\section*{Problem}

A periodic cell of a gold contact layer contains symmetric tilt grain boundaries. Its elastic moduli follow from a classical canonical average in which the fluctuation term
\begin{equation}
\Phi_{ab}(T)=\frac{V}{kT}\,\mathrm{cov}(\sigma_a,\sigma_b)
\label{eq:phi}
\end{equation}
appears with a minus sign.

\begin{enumerate}
\item[(a)] Derive this term from the free energy.
\item[(b)] Find its limit for $T\to0$.
\item[(c)] Write the limit as a sum over vibrational modes.
\item[(d)] Show that it is the softening caused by non-affine relaxation, and find its effect on diagonal moduli.
\item[(e)] Show that it vanishes if every atom is an inversion centre.
\item[(f)] Evaluate it for a slab model of the grain boundary.
\end{enumerate}

\section*{Premises and conventions}

The cell holds $N$ classical atoms with masses $m_i$ and has the reference volume $V$. A homogeneous deformation is described by parameters $\varepsilon_a$ and constant $3\times3$ matrices $G_a$:
\begin{equation}
\mathbf r_i=\mathbf F\,\mathbf q_i,\qquad \mathbf F=\mathbf 1+\sum_a\varepsilon_a G_a .
\end{equation}
The cell vectors are deformed by the same $\mathbf F$. The coordinates $\mathbf q_i$ refer to the undeformed cell. The potential energy is $U(\varepsilon,q)$, and $\partial_a$ means $\partial/\partial\varepsilon_a$ at fixed $q$. All derivatives with respect to $\varepsilon$ are evaluated at $\varepsilon=0$. The potential part of the stress, positive in tension, and the moduli are defined by
\begin{equation}
\sigma_a=\frac1V\,\partial_aU,\qquad C_{ab}=\frac1V\,\partial_a\partial_b\mathcal A ,
\label{eq:def}
\end{equation}
where $\mathcal A$ is the Helmholtz free energy. For a stress-free reference state, $C_{ab}$ are the ordinary elastic constants.

The undeformed crystal has an energy minimum at $q=R$, and $q=R+u$. There we define
\begin{equation}
H=\frac{\partial^2U}{\partial u\,\partial u},\qquad
X_a=\frac{\partial^2U}{\partial\varepsilon_a\,\partial u}=V\frac{\partial\sigma_a}{\partial r},\qquad
B_{ab}=\frac1V\,\partial_a\partial_bU .
\end{equation}
Thus $H$ is the force-constant matrix, $X_a$ is a vector with three components per atom, and $B_{ab}$ is the affine (Born) modulus. The following is assumed:
\begin{itemize}
\item $U$ is three times continuously differentiable near the minimum.
\item $U$ does not change under a uniform translation of all $\mathbf q_i$.
\item Apart from these translations, $H$ is positive definite, with smallest non-zero eigenvalue $\lambda$.
\item The atoms stay near this one minimum: $|u|\le\rho$, with $\rho$ fixed and independent of $\varepsilon$ and $T$.
\end{itemize}

Translation invariance gives $\sum_i\partial U/\partial\mathbf q_i=0$ for every $\varepsilon$. Differentiation with respect to $\varepsilon_a$ yields
\begin{equation}
\sum_i\mathbf X_{a,i}=0 .
\label{eq:sumrule}
\end{equation}
So $X_a$ is orthogonal to the translations. We restrict $u$ to the subspace $\sum_i\mathbf u_i=0$, and $H^{-1}$ denotes the inverse of $H$ on that subspace.

\section*{(a) The fluctuation term}

The momentum integrals depend on $T$ but not on $\varepsilon$. Changing variables from $\mathbf r_i$ to $\mathbf q_i$ gives one factor $\det\mathbf F$ per atom. The integral over uniform translations of $q$ is a factor independent of $\varepsilon$. Hence
\begin{equation}
\mathcal A=-NkT\ln\det\mathbf F-kT\ln\int e^{-U(\varepsilon,R+u)/kT}\,du+\text{const}(T).
\end{equation}
The first derivative of the integral term is $\langle\partial_aU\rangle$. Differentiating this average again acts on $\partial_aU$, on the Boltzmann factor and on the normalisation:
\begin{equation}
\partial_b\langle\partial_aU\rangle
=\langle\partial_a\partial_bU\rangle
-\frac1{kT}\Big(\langle\partial_aU\,\partial_bU\rangle-\langle\partial_aU\rangle\langle\partial_bU\rangle\Big).
\end{equation}
For the determinant we use $\ln\det(\mathbf 1+A)=\mathrm{tr}A-\tfrac12\mathrm{tr}A^2+\dots$, so that
\begin{equation}
-NkT\,\partial_a\partial_b\ln\det\mathbf F=NkT\,\mathrm{tr}(G_aG_b).
\end{equation}
Dividing by $V$ and inserting $\partial_aU=V\sigma_a$ gives
\begin{equation}
C_{ab}=\frac1V\langle\partial_a\partial_bU\rangle-\frac{V}{kT}\,\mathrm{cov}(\sigma_a,\sigma_b)+\frac{NkT}{V}\,\mathrm{tr}(G_aG_b).
\label{eq:cab}
\end{equation}
The middle term is $-\Phi_{ab}$ of \eqref{eq:phi}.

\section*{(b) The limit $T\to0$}

\textbf{Expansion.} Let $U_0$ and $\sigma_a^0$ be the values at the minimum. The gradient of $U$ vanishes there, so
\begin{equation}
U=U_0+\tfrac12u^{T}Hu+O(|u|^3),\qquad
V\sigma_a=V\sigma_a^0+X_a^{T}u+O(|u|^2).
\end{equation}
If the cubic remainder is bounded by $\kappa|u|^3$, we choose $\rho$ so small that $\kappa\rho\le\lambda/4$. Then $U-U_0\ge\tfrac14\lambda|u|^2$ throughout the region of integration.

\textbf{Scaling.} Put $u=\sqrt{kT}\,v$. Then
\begin{equation}
\frac{U-U_0}{kT}\to\tfrac12v^{T}Hv,\qquad
\frac{V(\sigma_a-\sigma_a^0)}{\sqrt{kT}}\to X_a^{T}v ,
\end{equation}
while the region $|v|\le\rho/\sqrt{kT}$ grows to the whole subspace. The Boltzmann factor is bounded by $e^{-\lambda|v|^2/4}$, and the scaled stress is bounded by a constant times $|v|$. By dominated convergence, the limit may therefore be taken under the integrals. The constant $\sigma_a^0$ drops out of the covariance, and the Gaussian mean of $v$ is zero by symmetry. This leaves
\begin{equation}
\frac{V^2}{kT}\,\mathrm{cov}(\sigma_a,\sigma_b)\to X_a^{T}\langle vv^{T}\rangle X_b .
\label{eq:scaled}
\end{equation}

\textbf{Gaussian average.} In orthonormal coordinates of the subspace, the integral of a total derivative vanishes:
\begin{equation}
0=\int\frac{\partial}{\partial v_i}\Big(v_j\,e^{-\frac12v^{T}Hv}\Big)dv
\quad\Longrightarrow\quad
\delta_{ij}=\sum_kH_{ik}\langle v_kv_j\rangle .
\end{equation}
Hence $\langle vv^{T}\rangle=H^{-1}$, which means $\langle uu^{T}\rangle\simeq kT\,H^{-1}$ to leading order. Dividing \eqref{eq:scaled} by $V$ gives
\begin{equation}
\boxed{\;\lim_{T\to0}\frac{V}{kT}\,\mathrm{cov}(\sigma_a,\sigma_b)=\Phi^0_{ab}=\frac1V\,X_a^{T}H^{-1}X_b\;}
\label{eq:main}
\end{equation}
The covariance tends to zero in proportion to $kT$ whenever $\Phi^0_{ab}\ne0$. The prefactor $1/kT$ compensates this, and the term stays finite. In \eqref{eq:cab} the first term tends to $B_{ab}$ and the last to zero, so
\begin{equation}
C_{ab}(T\to0)=B_{ab}-\Phi^0_{ab}.
\label{eq:c0}
\end{equation}

\section*{(c) Sum over modes}

Let $m$ be the diagonal matrix of the masses. The mass-weighted matrix $D=m^{-1/2}Hm^{-1/2}$ has orthonormal eigenvectors $e^p$ with eigenvalues $\omega_p^2$. Define
\begin{equation}
X_a^p=\sum_i\frac{\mathbf e_i^p\cdot\mathbf X_{a,i}}{\sqrt{m_i}} .
\end{equation}
Let $w=H^{-1}X_b$, so that $Hw=X_b$, and set $y=m^{1/2}w$. Then $Dy=m^{-1/2}X_b$. Its component along $e^p$ reads
\begin{equation}
\omega_p^2\,(e^p\cdot y)=X_b^p .
\end{equation}
For the three translations, $\mathbf e_i^p$ is $\sqrt{m_i}$ times a vector that is the same for all atoms, and \eqref{eq:sumrule} gives $X_a^p=0$. These modes do not contribute. Since $X_a^{T}w=(m^{-1/2}X_a)^{T}y=\sum_pX_a^p(e^p\cdot y)$, we obtain
\begin{equation}
\Phi^0_{ab}=\frac1V\sum_{\omega_p\neq0}\frac{X_a^pX_b^p}{\omega_p^2}.
\label{eq:modes}
\end{equation}
The left side contains no masses, so the masses cancel in the sum.

\section*{(d) Non-affine softening}

Now deform the crystal statically and let the atoms relax. To second order in $\varepsilon$ and $u$,
\begin{equation}
U=U_0+V\sum_a\sigma_a^0\varepsilon_a+\frac V2\sum_{ab}B_{ab}\varepsilon_a\varepsilon_b+\sum_a\varepsilon_aX_a^{T}u+\tfrac12u^{T}Hu .
\end{equation}
Setting the derivative with respect to $u$ to zero gives the non-affine displacement
\begin{equation}
u=-\sum_a\varepsilon_aH^{-1}X_a .
\label{eq:nonaffine}
\end{equation}
Inserting it, the two terms containing $u$ add up to
\begin{equation}
-\frac12\sum_{ab}\varepsilon_a\varepsilon_b\,X_a^{T}H^{-1}X_b=-\frac V2\sum_{ab}\Phi^0_{ab}\varepsilon_a\varepsilon_b .
\end{equation}
The curvature of the relaxed energy per volume is therefore $B_{ab}-\Phi^0_{ab}$, in agreement with \eqref{eq:c0}. The thermal fluctuation term and the static relaxation term have the same limit.

For $a=b$, equation \eqref{eq:modes} is a sum of squares divided by positive numbers. Thus $\Phi^0_{aa}\ge0$: relaxation lowers a diagonal modulus or leaves it unchanged. It is unchanged precisely when $X_a=0$, because $H^{-1}$ is positive definite on the subspace.

\section*{(e) Atoms at inversion centres}

Suppose that inversion about the site $\mathbf R_i$ maps the undeformed crystal onto itself. A homogeneous deformation preserves this symmetry, because $\mathbf F(-\mathbf q)=-\mathbf F\mathbf q$. With all atoms at $q=R$, the vector $\partial U/\partial\mathbf q_i$ must equal its own negative, so it vanishes for every $\varepsilon$. Differentiation with respect to $\varepsilon_a$ gives
\begin{equation}
\mathbf X_{a,i}=0 .
\end{equation}
If this holds for every atom, then $X_a=0$ and $\Phi^0_{ab}=0$ for all $a,b$. The perfect fcc lattice is such a case, since each site of a Bravais lattice is an inversion centre. A softening at $T\to0$ therefore requires atoms that are not inversion centres.

\section*{(f) Symmetric tilt boundary in gold}

\textbf{Grain modulus.} Take a cube axis common to both grains as tilt axis. The boundary normal is perpendicular to it and makes the angles $+\theta$ and $-\theta$ with a second cube axis of the two grains. Shear the cell by $\gamma$, with displacement along the tilt axis growing linearly along the normal. The engineering shear strains in cube axes are $\gamma\cos\theta$ and $\pm\gamma\sin\theta$, and the energy density is
\begin{equation}
\tfrac12C_{44}\gamma^2(\cos^2\theta+\sin^2\theta)=\tfrac12C_{44}\gamma^2 .
\end{equation}
Both grains have the modulus $C_{44}$ for this shear, whatever the tilt angle.

\textbf{Model.} The periodic cell is divided into $M$ rigid slabs of equal thickness $d$ and area $S$, parallel to the boundary. Slab $j$ has the non-affine displacement $u_j$ along the tilt axis. Neighbouring slabs are coupled harmonically:
\begin{equation}
U=\frac{Sd}{2}\sum_{j=1}^{M}c_j\Big(\gamma+\frac{u_{j+1}-u_j}{d}\Big)^2,\qquad u_{M+1}=u_1,\quad V=MSd .
\end{equation}
The slabs take the place of the atoms, with one coordinate each. Differentiation gives
\begin{equation}
B=\frac1M\sum_jc_j,\qquad X_j=S\,(c_{j-1}-c_j).
\end{equation}
A slab between equal couplings has $X_j=0$, as in part (e). The slabs adjoining a boundary do not.

\textbf{Solution of $Hw=X$.} Written out, row $j$ is
\begin{equation}
c_{j-1}\Big(1-\frac{w_j-w_{j-1}}d\Big)=c_j\Big(1-\frac{w_{j+1}-w_j}d\Big).
\end{equation}
Both sides equal a constant $C$ independent of $j$, so $(w_{j+1}-w_j)/d=1-C/c_j$. Summing over the periodic cell gives zero on the left, hence $C=M/\sum_j(1/c_j)$. Then
\begin{equation}
\Phi^0=\frac1V\sum_jX_jw_j=\frac1{Md}\sum_jc_j(w_{j+1}-w_j)=B-C .
\end{equation}
By \eqref{eq:c0}, $C$ is the relaxed modulus. If a fraction $x$ of the couplings has the boundary value $c_b$ and the rest have $C_{44}$, this becomes
\begin{equation}
\Phi^0=\frac{x(1-x)(C_{44}-c_b)^2}{x\,C_{44}+(1-x)\,c_b}.
\label{eq:slab}
\end{equation}
The thickness $d$ and the area $S$ have cancelled.

\textbf{Numbers.} For the grains we take $C_{44}=42$ GPa, the compiled room-temperature value listed by D. N. Blaschke, as a fixed model parameter. Assumed are $M=20$ slabs, 2 boundaries per cell, half a cell apart, with one coupling across each, and a boundary coupling $c_b=12$ GPa. With $x=0.100$,
\begin{align}
B&=(1-x)C_{44}+x\,c_b=39.0\ \text{GPa},\\
\Phi^0&=5.40\ \text{GPa},\\
C&=B-\Phi^0=33.6\ \text{GPa}.
\end{align}
Relaxation removes 13.8\% of the affine shear modulus of the model cell.

How strongly does the softening depend on the boundary coupling? The plot shows $B$, $C$ and their difference $\Phi^0$ against $c_b$, with $C_{44}=42$ GPa and $x=0.100$ held fixed. As $c_b$ falls from $C_{44}$ to zero, $B$ decreases only linearly to 37.8 GPa, whereas $C$ drops to zero, most steeply for weak boundaries.

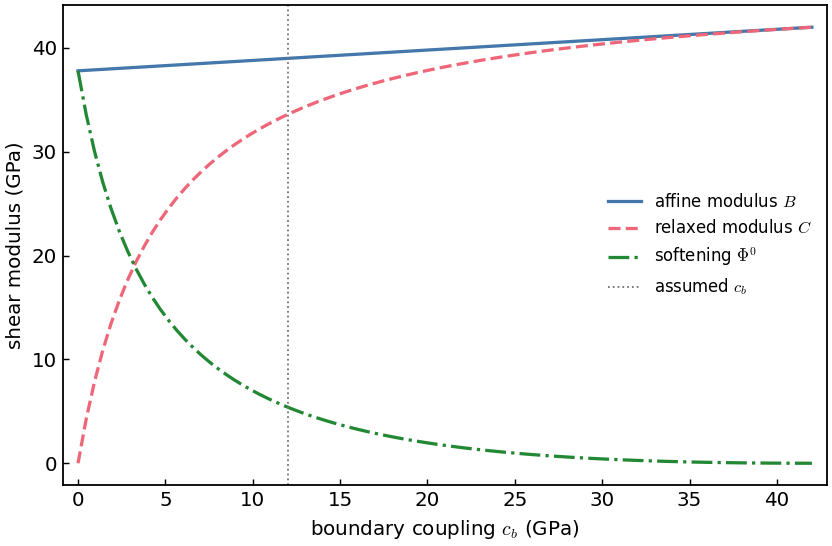

The local strain follows from \eqref{eq:nonaffine} with $u_j=-\gamma w_j$:
\begin{equation}
\gamma+\frac{u_{j+1}-u_j}{d}=\frac{C}{c_j}\,\gamma .
\end{equation}
It is 2.80 times the applied strain at a boundary coupling and 0.800 times the applied strain inside the grains. In this model, the softening comes from shear concentrated at the boundaries.